# Exhaustion of a finite vapour charge in a sealed ampoule

## Result

A sealed ampoule holds a fixed amount of dopant, all of it vapour, above initially undoped wafers. Let $V$ be the vapour volume, $A$ the total wafer area exposed to it, $D$ the dopant diffusivity in the solid, and $H$ the ratio of the surface concentration in the solid to the concentration in the vapour. With

$$g=\frac{AH}{V},\qquad z=g\sqrt{Dt},\qquad F(z)=e^{z^2}\,\mathrm{erfc}\,z ,$$

the surface concentration at time $t$ is

$$C_s(t)=C_0\,F(z)=C_0\,e^{g^2Dt}\,\mathrm{erfc}\!\left(g\sqrt{Dt}\right), \tag{1}$$

where $C_0$ is its initial value. The concentration at depth $x$ is

$$C(x,t)=C_0\,e^{gx+g^2Dt}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+g\sqrt{Dt}\right), \tag{2}$$

and the dose taken up per unit area is

$$Q(t)=\frac{C_0}{g}\,\bigl[1-F(z)\bigr]. \tag{3}$$

The natural time scale is $t_*=1/(g^2D)$. At $t_*$ the vapour has already lost a fraction 0.572 of its dopant. A loss of one tenth is reached at 0.00927 $t_*$, so the onset of exhaustion lies well ahead of $t_*$.

## Premises and conventions

1. The vapour is well mixed. Its concentration $C_g(t)$ counts dopant atoms per unit volume, including those bound in molecules, and has the same value throughout $V$.
2. The ampoule contains no condensed source. Dopant leaves the vapour only by entering the wafers; there is no leak and no uptake by the ampoule wall.
3. The surface is in equilibrium with the vapour through the linear law $C_s(t)=H\,C_g(t)$, with constant, dimensionless $H$.
4. Each exposed face is planar and bounds a half-space $x>0$. The area $A$ is the sum over all exposed faces.
5. The temperature, $V$, $A$ and $D$ are constant, and $D$ does not depend on concentration.
6. At $t=0$ the solid contains no dopant and the vapour concentration is $C_{g0}$. Hence $C_0=HC_{g0}$.

Subscripts $x$ and $t$ on a concentration denote partial derivatives. The error function complement is

$$\mathrm{erfc}\,u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv .$$

The length $1/g=V/(AH)$ has a direct meaning. A layer of this thickness, doped uniformly to $C_s$ over the area $A$, contains $AC_s/g=VC_g$ atoms, which is the content of the vapour.

## The boundary condition

In the solid, Fick's second law with constant $D$ reads

$$C_t=D\,C_{xx},\qquad x>0 . \tag{4}$$

The flux into the solid is $J=-D\,C_x(0,t)$. Every atom that crosses the surface leaves the vapour, so

$$V\frac{dC_g}{dt}=-AJ=AD\,C_x(0,t).$$

Multiplication by $H/V$ and use of $C_s=HC_g$ give

$$\frac{dC_s}{dt}=gD\,C_x(0,t). \tag{5}$$

The dose is $Q=\int_0^\infty C\,dx$. Conservation of atoms gives $VC_g+AQ=VC_{g0}$, and multiplication by $H/V$ turns this into

$$C_s(t)+g\,Q(t)=C_0 . \tag{6}$$

## Construction of the profile

Consider the combination

$$w(x,t)=C_x-gC .$$

It has three properties that determine it.

**It diffuses.** Equation (4) is linear with constant coefficients, so $C_x$ satisfies it along with $C$. Therefore $w_t=Dw_{xx}$.

**It sees a reflecting wall.** At $x=0$, equation (4) gives $C_{xx}=C_t/D$, and equation (5) gives $C_t/D=gC_x$. Hence

$$w_x(0,t)=C_{xx}(0,t)-gC_x(0,t)=0 .$$

**Its integral is fixed.** For a profile that vanishes at large depth, equation (6) yields

$$\int_0^\infty w\,dx=-C_s-gQ=-C_0 .$$

As $t\to0$, the solid is empty at every $x>0$, so the whole integral is concentrated at the surface. Thus $w$ is the field of an instantaneous plane source of strength $-C_0$ at a reflecting wall:

$$w(x,t)=-\frac{C_0}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)} . \tag{7}$$

The prefactor follows from $\int_0^\infty e^{-x^2/(4Dt)}dx=\sqrt{\pi Dt}$.

At fixed $t$, the definition of $w$ is a first-order equation for $C$ in $x$. Since

$$\frac{\partial}{\partial x}\left(e^{-gx}C\right)=e^{-gx}w ,$$

integration from $x$ to infinity gives

$$C(x,t)=\frac{C_0}{\sqrt{\pi Dt}}\int_x^\infty e^{-g(x'-x)}\,e^{-x'^2/(4Dt)}\,dx' . \tag{8}$$

To evaluate the integral, complete the square:

$$\frac{x'^2}{4Dt}+gx'=\left(\frac{x'}{2\sqrt{Dt}}+g\sqrt{Dt}\right)^2-g^2Dt .$$

Take the bracket as the new variable $v$, with $dx'=2\sqrt{Dt}\,dv$. Equation (8) becomes

$$C(x,t)=C_0\,e^{gx+g^2Dt}\,\frac{2}{\sqrt\pi}\int_{\eta}^\infty e^{-v^2}dv,\qquad \eta=\frac{x}{2\sqrt{Dt}}+g\sqrt{Dt},$$

which is equation (2). Setting $x=0$ gives equation (1), and equation (6) then gives equation (3).

## Verification

The construction assumed that a solution exists and used a concentrated initial source. Direct substitution removes both assumptions. Write

$$G=e^{-x^2/(4Dt)} .$$

The exponents combine to give $e^{gx+g^2Dt}e^{-\eta^2}=G$. Differentiation of equation (2) therefore gives

$$C_x=gC-\frac{C_0G}{\sqrt{\pi Dt}},$$

$$C_{xx}=gC_x+\frac{C_0\,x\,G}{2Dt\sqrt{\pi Dt}} . \tag{9}$$

For the time derivative, use

$$\eta_t=-\frac{x}{4\sqrt D\,t^{3/2}}+\frac{g\sqrt D}{2\sqrt t}.$$

Then

$$C_t=g^2DC-\frac{2C_0G}{\sqrt\pi}\,\eta_t
=g^2DC-\frac{gDC_0G}{\sqrt{\pi Dt}}+\frac{C_0\,x\,G}{2t\sqrt{\pi Dt}} .$$

The first two terms on the right equal $gDC_x$. Comparison with equation (9) gives $C_t=DC_{xx}$, which is equation (4). At $x=0$ the last term vanishes, leaving $C_t=gDC_x$, which is equation (5).

For the initial conditions, substitute $v=z+y$ in the definition of $\mathrm{erfc}\,z$:

$$F(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy . \tag{10}$$

Hence $F(0)=1$, and $C_s\to C_0$ as $t\to0$. The integrand in equation (10) decreases with $z$, so $F(z)\le1$ and $\mathrm{erfc}\,u\le e^{-u^2}$ for $u\ge0$. In equation (8) the factor $e^{-g(x'-x)}$ is at most 1. Therefore

$$0<C(x,t)\le C_0\,\mathrm{erfc}\frac{x}{2\sqrt{Dt}}\le C_0\,e^{-x^2/(4Dt)} . \tag{11}$$

At each $x>0$ the right side tends to zero as $t\to0$, so the solid starts empty. Moreover,

$$\int_0^\infty C^2dx\le C_0^2\sqrt{\frac{\pi Dt}{2}}\to0 .$$

## Uniqueness

Admit solutions that are smooth for $t>0$ and decay at large $x$, together with their derivatives, fast enough for the integrals below to exist and for differentiation under the integral to hold. Require also $C_s\to C_0$ and $\int_0^\infty C^2dx\to0$ as $t\to0$. Equation (2) belongs to this class by equations (9) and (11).

Let $c$ be the difference of two such solutions and $c_s(t)=c(0,t)$. It satisfies equations (4) and (5), and $c_s\to0$ as $t\to0$. Define

$$K(t)=\frac12\int_0^\infty c^2\,dx+\frac{c_s^2}{2g}\ge0 .$$

Differentiation, followed by integration by parts, gives

$$\frac{dK}{dt}=D\int_0^\infty c\,c_{xx}\,dx+\frac{c_s}{g}\,gD\,c_x(0,t)$$

$$=-Dc_s c_x(0,t)-D\int_0^\infty c_x^2\,dx+Dc_s c_x(0,t)
=-D\int_0^\infty c_x^2\,dx\le0 .$$

Since $K$ starts from zero, cannot increase and cannot be negative, $K=0$ at all times. The two solutions coincide. This completes the proof of equations (1) to (3). $\square$

## Course of the exhaustion

By $C_s=HC_g$, the fraction of the charge still in the vapour is $F(z)$, and the fraction lost is $1-F(z)$.

**Early times.** For $u\ge0$, $1-u\le e^{-u}\le1-u+u^2/2$. Put $u=2zy$ in equation (10) and integrate:

$$1-\frac{2z}{\sqrt\pi}\le F(z)\le1-\frac{2z}{\sqrt\pi}+z^2 . \tag{12}$$

The loss thus begins as the square root of time, without a waiting period.

**Late times.** For $y\ge0$, $1-y^2\le e^{-y^2}\le1$. Inserted in equation (10), this gives for $z>0$

$$\frac{1}{z\sqrt\pi}\left(1-\frac{1}{2z^2}\right)\le F(z)\le\frac{1}{z\sqrt\pi} . \tag{13}$$

Hence $F\to0$ as $t\to\infty$. The surface concentration approaches $C_0/(g\sqrt{\pi Dt})$, and the dose approaches $C_0/g=VC_{g0}/A$, the whole charge spread over the area.

The plot below shows the fraction $F(z)$ of the charge left in the vapour against $t/t_*=z^2$, together with the early law $1-2z/\sqrt\pi$, cut off at 0, and the late law $1/(z\sqrt\pi)$, cut off at 1. The exact curve runs between the two laws and passes from one to the other around $t_*$. At $t_*$ itself $F$ is 0.428, while the early law has already fallen to zero and the late law still gives 0.564.

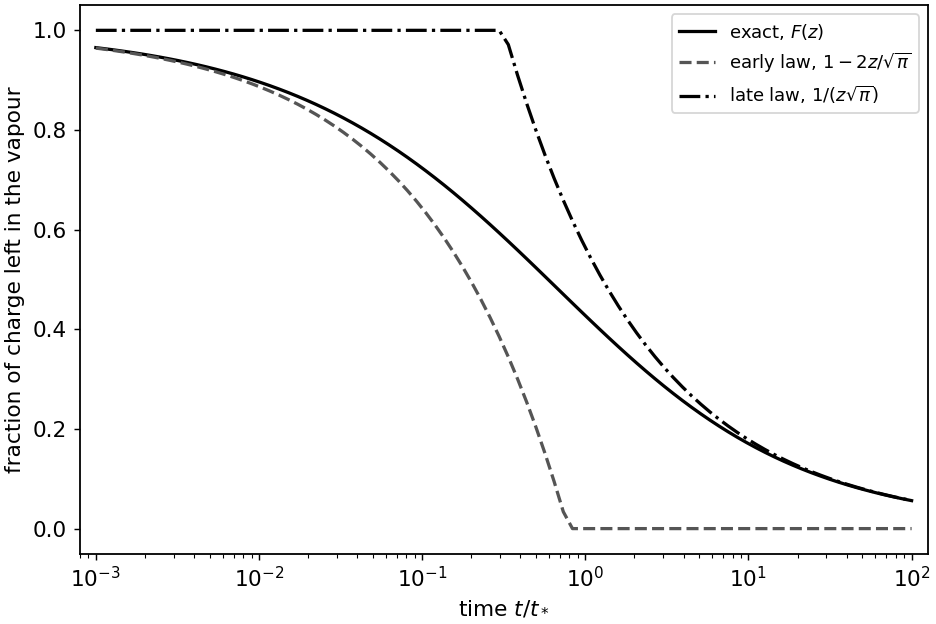

The time at which a given fraction has been lost follows from the root of $F(z)$ and $t/t_*=z^2$:

| Fraction of charge lost | $z=g\sqrt{Dt}$ | $t/t_*$ |
|---|---|---|
| 0.1 | 0.0963 | 0.00927 |
| 0.5 | 0.769 | 0.591 |
| 0.572 | 1 | 1 |
| 0.9 | 5.55 | 30.9 |

**A sufficient volume.** Let $\varphi$ be the largest permitted fractional loss during a run of length $t$. By the left inequality in (12), the loss is at most $2z/\sqrt\pi$. It therefore stays within $\varphi$ if

$$V\ge\frac{2AH}{\varphi}\sqrt{\frac{Dt}{\pi}} . \tag{14}$$

**Comparison with a maintained source.** If the surface were held at $C_0$, the limit $g\to0$ of equation (2) would give $C=C_0\,\mathrm{erfc}[x/(2\sqrt{Dt})]$. Its dose is

$$Q_\infty=2C_0\sqrt{\frac{Dt}{\pi}},\qquad \frac{Q}{Q_\infty}=\frac{\sqrt\pi}{2z}\,[1-F(z)]\le1 .$$

The inequality again follows from equation (12).

## Illustration: antimony vapour and silicon wafers

Consider a model ampoule at 1200 °C, with a vapour volume of 200 cm³ and an exposed silicon area of 400 cm². The charge is 0.1 mg of antimony, fully evaporated, and the atomic mass is 121.76 amu. The run lasts 7200 s. The diffusivity $D=$ 10⁻¹³ cm²/s and the ratio $H=$ 10⁴ are assumed parameters, so the results are those of the model.

**Initial state.** The charge divided by the atomic mass and the volume gives $C_{g0}=$ 2.47 × 10¹⁵ cm⁻³. The initial surface concentration is $C_0=HC_{g0}=$ 2.47 × 10¹⁹ cm⁻³.

**Exhaustion scale.** From $g=AH/V$ follow $1/g=$ 0.500 µm and $t_*=$ 25000 s. One tenth of the charge is lost after 232 s, and one half after 1.48 × 10⁴ s. The run ends between these two times.

**End of the run.** Here $z=$ 0.537 and $F(z)=$ 0.597. Equation (1) gives

$C_s=$ 1.48 × 10¹⁹ cm⁻³,

and equation (3) gives

$Q=$ 4.98 × 10¹⁴ cm⁻².

A surface maintained at $C_0$ would have taken up $Q_\infty=$ 7.49 × 10¹⁴ cm⁻². The finite charge delivers a fraction 0.665 of that dose.

**Depth of the solid.** For a wafer of thickness 0.5 mm, doped from both faces, the half-thickness is $2r\sqrt{Dt}$ with $r=$ 466. By equation (11), the half-space profile from either face is at most $C_0e^{-r^2}$ at the midplane.

**Volume for a smaller loss.** Keep $C_{g0}$, $A$, $H$, $D$ and the run time, and permit a loss of $\varphi=$ 0.1. Equation (14) is met by a volume of 1210 cm³, which at the same initial vapour concentration requires a charge of 0.606 mg.